# Why does the average dipole moment of HCl depend on the vibrational level, and how do I calculate it?

I want the dipole moment of HCl in the levels $v=0,1,2$. A harmonic oscillator has $\langle q\rangle=0$ in every level, so a dipole moment that is linear in the bond length comes out the same for all three. A cubic term in the potential is odd, so it does not shift the energies in first order either. How does it change the average of a coordinate, and of a property that depends on the coordinates? I would like to see the polyatomic formula derived, to understand why a *first*-order anharmonic term gets added to a *second* derivative of the property, and to know what happens when H is replaced by D.

---

## Answer

The cubic potential displaces the mean geometry, and the curvature of the property samples the mean-square amplitude. The two effects are of the same order, and both are linear in $v+\tfrac12$. This follows either from the perturbed wavefunction or from the balance of forces in a stationary state.

### Conventions and result

Take one electronic state in the Born–Oppenheimer approximation, so that the potential energy and the property $P$ are smooth functions of the geometry that do not depend on the nuclear masses. Rotation and vibrational angular momentum are left out of the Hamiltonian. The property is a scalar or a component in the molecule-fixed frame.

Let $Q_r$ be the mass-weighted normal coordinates and $\omega_r>0$ the harmonic wavenumbers. Define dimensionless coordinates $q_r=(2\pi c\,\omega_r/\hbar)^{1/2}Q_r$ and conjugate momenta with $[q_r,p_s]=i\delta_{rs}$. With energies divided by $hc$,

$$H=\frac12\sum_r\omega_rp_r^2+U,\qquad U=\frac12\sum_r\omega_rq_r^2+\lambda W+O(\lambda^2),\qquad W=\frac16\sum_{rst}\phi_{rst}\,q_rq_sq_t, \tag{1}$$

$$P=P_e+\lambda\sum_rP_r\,q_r+\frac{\lambda^2}{2}\sum_{rs}P_{rs}\,q_rq_s+O(\lambda^3). \tag{2}$$

All sums are unrestricted. The coefficients $\phi_{rst}$, $P_r$ and $P_{rs}$ are derivatives with respect to the $q$'s at equilibrium, so they are symmetric in their indices.

The parameter $\lambda$ counts orders and is set to 1 at the end. Its powers come from a scaling of the masses. Divide every nuclear mass by $\lambda^4$. Each frequency is then multiplied by $\lambda^2$, and the displacement belonging to one unit of $q_r$, which goes as $(\text{mass}\times\text{frequency})^{-1/2}$, is multiplied by $\lambda$. An $n$th derivative with respect to the $q$'s therefore acquires a factor $\lambda^n$. This gives (2) directly, and it gives (1) after the common factor $\lambda^2$ is removed from the Hamiltonian.

Label a level by $\mathbf v=(v_1,v_2,\dots)$, with harmonic energy $E^{(0)}_{\mathbf v}=\sum_s\omega_s(v_s+\tfrac12)$. There are three premises:

- **(A)** The level is a normalizable bound state whose energy and averages can be expanded in powers of $\lambda$.
- **(B)** No other harmonic state has the energy $E^{(0)}_{\mathbf v}$.
- **(C)** The wavenumbers $\omega_r$ are all different.

A term of degree $n$ in the coordinates carries $\lambda^{n-2}$ in $U$ and $\lambda^n$ in $P$. Reversing the signs of all $q_r$, all $p_r$ and $\lambda$ together thus leaves $H$ and $P$ unchanged. Under (B) this operation maps the level at $\lambda$ onto the same level at $-\lambda$. Hence $\langle q_r\rangle$ is odd in $\lambda$ and $\langle P\rangle$ is even. This parity rule fixes the orders of the remainders in the two formulas to be derived:

$$\boxed{\langle q_r\rangle=-\frac{\lambda}{2\omega_r}\sum_s\phi_{rss}\left(v_s+\tfrac12\right)+O(\lambda^3)} \tag{3}$$

$$\boxed{\langle P\rangle=P_e+\lambda\sum_rP_r\langle q_r\rangle+\frac{\lambda^2}{2}\sum_rP_{rr}\left(v_r+\tfrac12\right)+O(\lambda^4)} \tag{4}$$

Since $\langle q_r\rangle$ is itself of order $\lambda$, both corrections in (4) are of order $\lambda^2$. That is why the first-order anharmonic term and the second derivative of the property belong together. Inserting (3) in (4) and setting $\lambda=1$ gives, to this order,

$$\langle P\rangle=P_e+\sum_sA_s\left(v_s+\tfrac12\right),\qquad A_s=\frac12P_{ss}-\sum_r\frac{P_r\,\phi_{rss}}{2\omega_r}. \tag{5}$$

### Route 1: the perturbed wavefunction

**The first-order state.** Let $|\mathbf v\rangle$ be the product of harmonic oscillator states. Under (A) and (B), Rayleigh–Schrödinger perturbation theory gives

$$|\psi\rangle=|\mathbf v\rangle+\lambda\sum_{\mathbf u\ne\mathbf v}|\mathbf u\rangle\,\frac{\langle\mathbf u|W|\mathbf v\rangle}{E^{(0)}_{\mathbf v}-E^{(0)}_{\mathbf u}}+O(\lambda^2). \tag{6}$$

The correction is orthogonal to $|\mathbf v\rangle$, so the norm is $1+O(\lambda^2)$. The diagonal element $\langle\mathbf v|q_r|\mathbf v\rangle$ vanishes and the matrix elements are real. The first-order average therefore consists of two equal cross terms:

$$\langle q_r\rangle=2\lambda\sum_{\mathbf u\ne\mathbf v}\frac{\langle\mathbf v|q_r|\mathbf u\rangle\langle\mathbf u|W|\mathbf v\rangle}{E^{(0)}_{\mathbf v}-E^{(0)}_{\mathbf u}}+O(\lambda^2). \tag{7}$$

The first-order energy involves the diagonal element of $W$, which is zero, whereas (7) involves its off-diagonal elements. The geometry can thus move in an order in which the energy does not.

**The matrix elements.** For one mode write $q=(a+a^\dagger)/\sqrt2$, with $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. Then

$$\langle n+1|q|n\rangle=\sqrt{\frac{n+1}{2}},\qquad\langle n|q^2|n\rangle=n+\tfrac12,\qquad\langle n+1|q^3|n\rangle=3\left(\frac{n+1}{2}\right)^{3/2}. \tag{8}$$

The second element is $\tfrac12\langle n|aa^\dagger+a^\dagger a|n\rangle$. The third comes from the three orderings of two raising operators and one lowering operator. The products $aa^\dagger a^\dagger$, $a^\dagger aa^\dagger$ and $a^\dagger a^\dagger a$ contribute $n+2$, $n+1$ and $n$, each multiplied by $\sqrt{n+1}/2^{3/2}$.

**The terms that contribute.** The factor $\langle\mathbf v|q_r|\mathbf u\rangle$ restricts the sum in (7) to the states $\mathbf u=\mathbf v\pm1_r$, in which mode $r$ has gained or lost one quantum and the other modes are unchanged. To connect such a state with $\mathbf v$, a monomial of $W$ must be odd in $q_r$ and even in every other coordinate. The cubic monomials of this kind are $q_r^3$ and $q_rq_s^2$ with $s\ne r$. The latter occurs three times in the unrestricted sum, as $rss$, $srs$ and $ssr$, so the contributing part of $W$ is

$$\frac16\phi_{rrr}\,q_r^3+\frac12\,q_r\sum_{s\ne r}\phi_{rss}\,q_s^2 .$$

Abbreviate the average over the other modes as

$$S_r=\frac12\sum_{s\ne r}\phi_{rss}\left(v_s+\tfrac12\right).$$

The elements (8) then give

$$\begin{aligned}\langle\mathbf v+1_r|W|\mathbf v\rangle&=\sqrt{\frac{v_r+1}{2}}\left[\frac{\phi_{rrr}}{4}(v_r+1)+S_r\right],\\ \langle\mathbf v-1_r|W|\mathbf v\rangle&=\sqrt{\frac{v_r}{2}}\left[\frac{\phi_{rrr}}{4}\,v_r+S_r\right].\end{aligned} \tag{9}$$

The second line vanishes for $v_r=0$, so that case needs no separate treatment.

**The sum.** The energy denominator is $-\omega_r$ for the upper state and $+\omega_r$ for the lower one. To first order, (7) becomes

$$\langle q_r\rangle=\frac{2\lambda}{\omega_r}\left\{-\frac{v_r+1}{2}\left[\frac{\phi_{rrr}}{4}(v_r+1)+S_r\right]+\frac{v_r}{2}\left[\frac{\phi_{rrr}}{4}\,v_r+S_r\right]\right\}.$$

The terms quadratic in the quantum numbers cancel between the two states. With $(v_r+1)^2-v_r^2=2(v_r+\tfrac12)$, what remains is

$$\langle q_r\rangle=-\frac{\lambda}{2\omega_r}\left[\phi_{rrr}\left(v_r+\tfrac12\right)+2S_r\right].$$

The first term in the bracket is the $s=r$ term missing from $2S_r$. Together with the parity rule, this is (3).

**The property.** The quadratic term of (2) already carries $\lambda^2$, so at this order it is averaged over the unperturbed state. For $r\ne s$ that average factorizes into two vanishing one-mode averages, and for $r=s$ it is given by (8):

$$\langle\mathbf v|q_rq_s|\mathbf v\rangle=\delta_{rs}\left(v_r+\tfrac12\right).$$

Averaging (2) term by term now gives (4), and the parity rule removes the order $\lambda^3$.

### Route 2: force balance in a stationary state

This route uses commutators and the dependence of the energy on the parameters, with no expansion of the wavefunction. Let $\psi$ be a normalized eigenstate of the full $H$ with eigenvalue $E$. For an operator $X$ such that $X\psi$ lies in the domain of $H$, the Hamiltonian can act to the left in $\langle HX\rangle$ and to the right in $\langle XH\rangle$. Both equal $E\langle X\rangle$, so

$$\langle\,i[H,X]\,\rangle=0. \tag{10}$$

The canonical commutation relations give

$$i[H,q_s]=\omega_sp_s,\qquad i[H,p_t]=-\frac{\partial U}{\partial q_t}.$$

**The mean force vanishes.** Choosing $X=p_r$ in (10) gives the Ehrenfest condition $\langle\partial U/\partial q_r\rangle=0$. In differentiating $W$, each of the three indices can equal $r$, which turns the factor $\tfrac16$ into $\tfrac12$:

$$\omega_r\langle q_r\rangle+\frac\lambda2\sum_{st}\phi_{rst}\langle q_sq_t\rangle=O(\lambda^2). \tag{11}$$

The mean harmonic restoring force balances the mean cubic force. To obtain $\langle q_r\rangle$ in first order it is therefore enough to know the second moments in zeroth order.

**The mixed moments vanish.** Choose $X=q_sp_t$. The product rule for commutators gives

$$i[H,q_sp_t]=\omega_s\,p_sp_t-q_s\frac{\partial U}{\partial q_t},$$

and (10) becomes

$$\omega_s\langle p_sp_t\rangle=\omega_t\langle q_sq_t\rangle+O(\lambda). \tag{12}$$

Interchanging $s$ and $t$ gives a second relation between the same two averages, $\omega_t\langle p_sp_t\rangle=\omega_s\langle q_sq_t\rangle+O(\lambda)$. Multiply (12) by $\omega_t$, multiply the second relation by $\omega_s$, and subtract:

$$(\omega_t^2-\omega_s^2)\,\langle q_sq_t\rangle=O(\lambda).$$

By (C), $\langle q_sq_t\rangle=O(\lambda)$ for $s\ne t$.

**The diagonal moments are slopes of the energy.** For $s=t$, equation (12) is the virial theorem for one mode, $\langle p_s^2\rangle=\langle q_s^2\rangle+O(\lambda)$. Now regard $\omega_s$ as a parameter of (1), with the anharmonic coefficients held fixed. For a simple eigenvalue $E$, the Hellmann–Feynman theorem gives

$$\frac{\partial E}{\partial\omega_s}=\left\langle\frac{\partial H}{\partial\omega_s}\right\rangle=\frac12\left\langle p_s^2+q_s^2\right\rangle=\langle q_s^2\rangle+O(\lambda).$$

The mixed and diagonal moments combine into

$$\langle q_sq_t\rangle=\delta_{st}\,\frac{\partial E}{\partial\omega_s}+O(\lambda). \tag{13}$$

**The averages.** Substitute (13) in (11), and then both in the average of (2). With $A_s$ as defined in (5),

$$\langle q_r\rangle=-\frac{\lambda}{2\omega_r}\sum_s\phi_{rss}\frac{\partial E}{\partial\omega_s}+O(\lambda^2),\qquad\langle P\rangle=P_e+\lambda^2\sum_sA_s\frac{\partial E}{\partial\omega_s}+O(\lambda^3). \tag{14}$$

No quantum number has appeared so far. Under (A) and (B) the energy is $E=\sum_s\omega_s(v_s+\tfrac12)+O(\lambda)$, with a remainder that is smooth in the $\omega_s$. Hence $\partial E/\partial\omega_s=v_s+\tfrac12+O(\lambda)$. With this slope and the parity rule, (14) becomes (3) and (4).

### What each route assumes

Both routes use the Hamiltonian (1), the smooth property (2) and premise (A). They differ in their use of (B) and (C).

**Route 1 needs (B) from its first line.** Equation (6) presumes that the level tends to a single product state as $\lambda\to0$. Its denominators include the combinations $2\omega_s-\omega_r$ and $\omega_s+\omega_t-\omega_r$. These drop out of (7), but they must be nonzero wherever the numerator is nonzero for (6) to exist. Route 1 makes no separate use of (C). The harmonic ground level is nondegenerate for any positive wavenumbers, so Route 1 establishes (3) and (4) for the ground state even when some modes are degenerate.

**Route 2 needs (C) to remove the mixed moments.** It also needs the domain condition behind (10), moments that stay bounded as $\lambda\to0$, and an eigenvalue of the full $H$ that is simple and differentiable in the $\omega_s$. Premise (B) enters after (14), when the slopes are replaced by $v_s+\tfrac12$ and the parity rule is applied. Equation (14) therefore holds for resonantly mixed levels too.

A two-mode Fermi resonance shows the difference. Keep the cubic constants $\phi_{111}$ and $\phi_{122}\ne0$, and let $\Delta=\omega_1-2\omega_2$. The states $|1,0\rangle$ and $|0,2\rangle$ are coupled by

$$\langle1,0|W|0,2\rangle=\frac12\phi_{122}\cdot\frac1{\sqrt2}\cdot\frac1{\sqrt2}=\frac{\phi_{122}}4 ,$$

so (6) has a vanishing denominator at $\Delta=0$. Diagonalizing the $2\times2$ block gives, to first order in $\Delta$ and $\lambda$,

$$E_\pm=\omega_1+\frac32\omega_2\pm\sqrt{\frac{\Delta^2}{4}+\frac{\lambda^2\phi_{122}^2}{16}} .$$

At $\Delta=0$ the square root has zero slope, so $\partial E_\pm/\partial\omega_1=1$ and $\partial E_\pm/\partial\omega_2=\tfrac32$ in leading order. For both levels (14) gives

$$\langle q_1\rangle=-\frac{\lambda}{2\omega_1}\left(\phi_{111}+\frac32\phi_{122}\right)+O(\lambda^2).$$

This is the mean of the two values that (3) would assign to the unmixed states.

### Which coordinates are displaced

A symmetry operation of the equilibrium molecule, masses included, is an orthogonal transformation that commutes with the mass-weighted force-constant matrix. Under (C) it therefore sends each $q_s$ to $\chi_sq_s$ with $\chi_s=\pm1$. Invariance of the potential requires

$$\phi_{rss}=\chi_r\chi_s^2\,\phi_{rss}=\chi_r\,\phi_{rss}.$$

If $\chi_r=-1$ for some operation, then $\phi_{rss}=0$ for every $s$. The average (3) can thus be nonzero only for a totally symmetric mode $r$.

The excited mode $s$ is not restricted in this way, because $q_s^2$ is invariant. Exciting a mode that is not totally symmetric can change $\langle P\rangle$ through $P_{ss}$, and also through the displacement of the totally symmetric coordinates to which $\phi_{rss}$ couples it.

### The diatomic molecule and its mass dependence

Set $\lambda=1$. Let $x=R-R_e$ be the bond extension and $\mu$ the reduced mass, and write

$$V=\tfrac12kx^2+\tfrac16f_3x^3+\dots,\qquad P=P_e+P'x+\tfrac12P''x^2+\dots$$

The constants $k$, $f_3$, $P'$ and $P''$ are independent of the masses. The dimensionless coordinate is $q=x/\ell$, with

$$\ell^2=\frac{\hbar}{\sqrt{k\mu}},\qquad hc\,\omega=\hbar\sqrt{\frac k\mu}=k\ell^2 .$$

The coefficients of (1) and (2) are then $\phi_{111}=f_3\ell^3/(hc)$, $P_1=P'\ell$ and $P_{11}=P''\ell^2$. Since $\phi_{111}/\omega=f_3\ell/k$, equations (3) and (5) become

$$\langle x\rangle_v=-\frac{f_3\,\ell^2}{2k}\left(v+\tfrac12\right), \tag{15}$$

$$\langle P\rangle_v=P_e+A\left(v+\tfrac12\right),\qquad A=\frac{\hbar}{2\sqrt{k\mu}}\left(P''-\frac{f_3}{k}P'\right). \tag{16}$$

A negative $f_3$ lengthens the mean bond. The bracket in $A$ contains no mass, so the leading correction scales as $\mu^{-1/2}$, in agreement with $\lambda^2$ in the mass scaling above. To this order the averages in successive levels are equally spaced, and the ground-state average differs from $P_e$ by half a spacing. The equilibrium value can then be recovered from two levels as $P_e=\tfrac12\left(3\langle P\rangle_0-\langle P\rangle_1\right)$.

### A model of HCl in v = 0, 1, 2

Take the masses 1.008 amu for H, 2.014 amu for D and 34.97 amu for Cl. For the potential, assume a Morse function on the whole $x$ axis,

$$V=\frac{k}{2\beta^2}\left(1-e^{-\beta x}\right)^2,\qquad f_3=-3\beta k,$$

with the assumed round parameters $k=$ 500 N/m and $\beta=$ 2 Å⁻¹. For the dipole component along the bond, assume $d=d_e+d'x+\tfrac12d''x^2$ with $d_e=$ 1.1 D, $d'=$ 0.9 D/Å and $d''=$ 0.2 D/Å². All the numbers below belong to this model.

For the H isotopologue, $\omega=$ 2943 cm⁻¹, $\phi_{111}=$ −1909 cm⁻¹ and $\ell=$ 0.108 Å. Equations (15) and (16) reduce to

$$\langle x\rangle_v=\tfrac32\beta\ell^2\left(v+\tfrac12\right),\qquad A=\tfrac32\beta\ell^2d'+\tfrac12\ell^2d''.$$

The displacement of the mean bond length contributes 0.0316 D to $A$, and the curvature of the dipole function contributes 0.0012 D, for a total of 0.0327 D per quantum. Replacing H by D multiplies $A$ by $(\mu_{\rm HCl}/\mu_{\rm DCl})^{1/2}=$ 0.717, which gives 0.0235 D per quantum.

The Morse eigenfunctions give a check on the expansion. Put $N=2/(\beta\ell)^2$ and $z=Ne^{-\beta x}$, and write the energy as $(k/2\beta^2)(1-b^2/N^2)$. The Schrödinger equation becomes

$$z^2\frac{d^2\psi}{dz^2}+z\frac{d\psi}{dz}=\left(\frac{z^2}{4}+\frac{b^2}{4}-\frac{Nz}{2}\right)\psi .$$

Its normalizable solutions have $b=N-2v-1>0$ and the densities

$$|\psi_v(x)|^2=\frac{\beta\,b\,v!}{\Gamma(N-v)}\,z^b\,e^{-z}\left[L_v^{b}(z)\right]^2, \tag{17}$$

where $L_v^b$ is an associated Laguerre polynomial. For the H isotopologue $N=$ 42.8. Numerical integration of $d(x)$ over (17) gives the average without any expansion in $\lambda$.

| $v$ | HCl: $\langle x\rangle$ from (15), Å | HCl: $\langle d\rangle$ from (16), D | HCl: $\langle d\rangle$ from (17), D | DCl: $\langle d\rangle$ from (16), D |
|---|---|---|---|---|
| 0 | 0.0175 | 1.1164 | 1.1167 | 1.1117 |
| 1 | 0.0526 | 1.1491 | 1.1516 | 1.1352 |
| 2 | 0.0877 | 1.1818 | 1.1889 | 1.1587 |

The integrated values exceed those of (16) by 0.33, 2.5 and 7.1 millidebye for $v=0$, 1 and 2. According to (4), this remainder begins at order $\lambda^4$, so its leading part scales as $1/\mu$. Repeating the $v=0$ integration for the D isotopologue gives a remainder 0.511 times that for H, against $\mu_{\rm HCl}/\mu_{\rm DCl}=$ 0.514.

The mean dipole moments from (16), plotted against $v+\tfrac12$ for the same Morse potential and dipole function, rise along two straight lines that start from the common equilibrium value $d_e=$ 1.1 D, with the slope for DCl 0.717 times that for HCl. The points are the HCl averages integrated over (17) for $v=0$, 1 and 2. They lie almost on the line in the ground state and move above it as $v$ grows and the terms of order $\lambda^4$ begin to show.

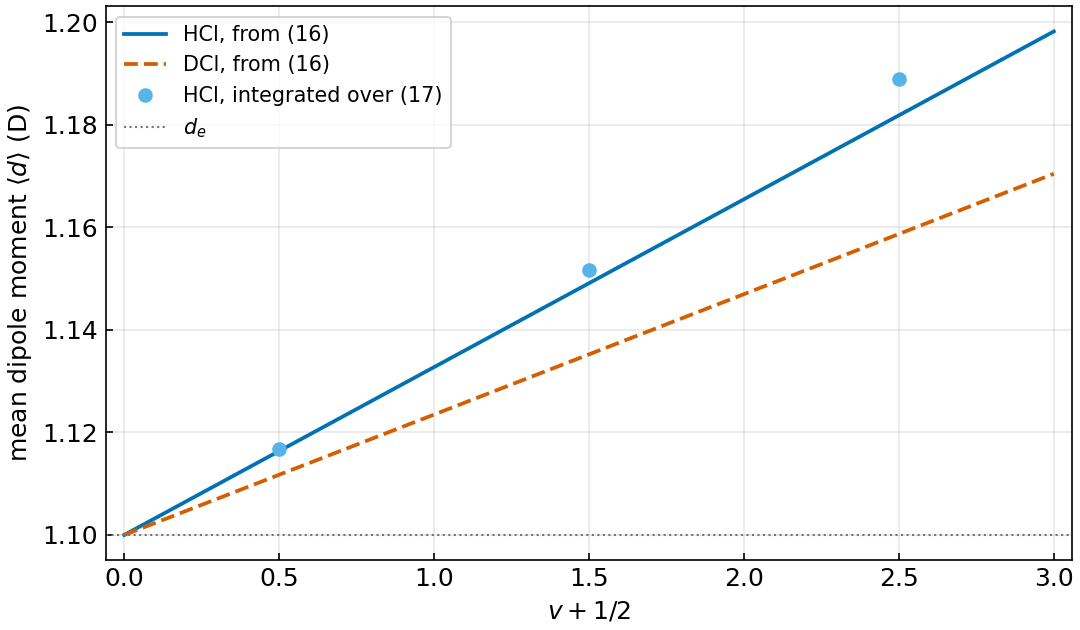

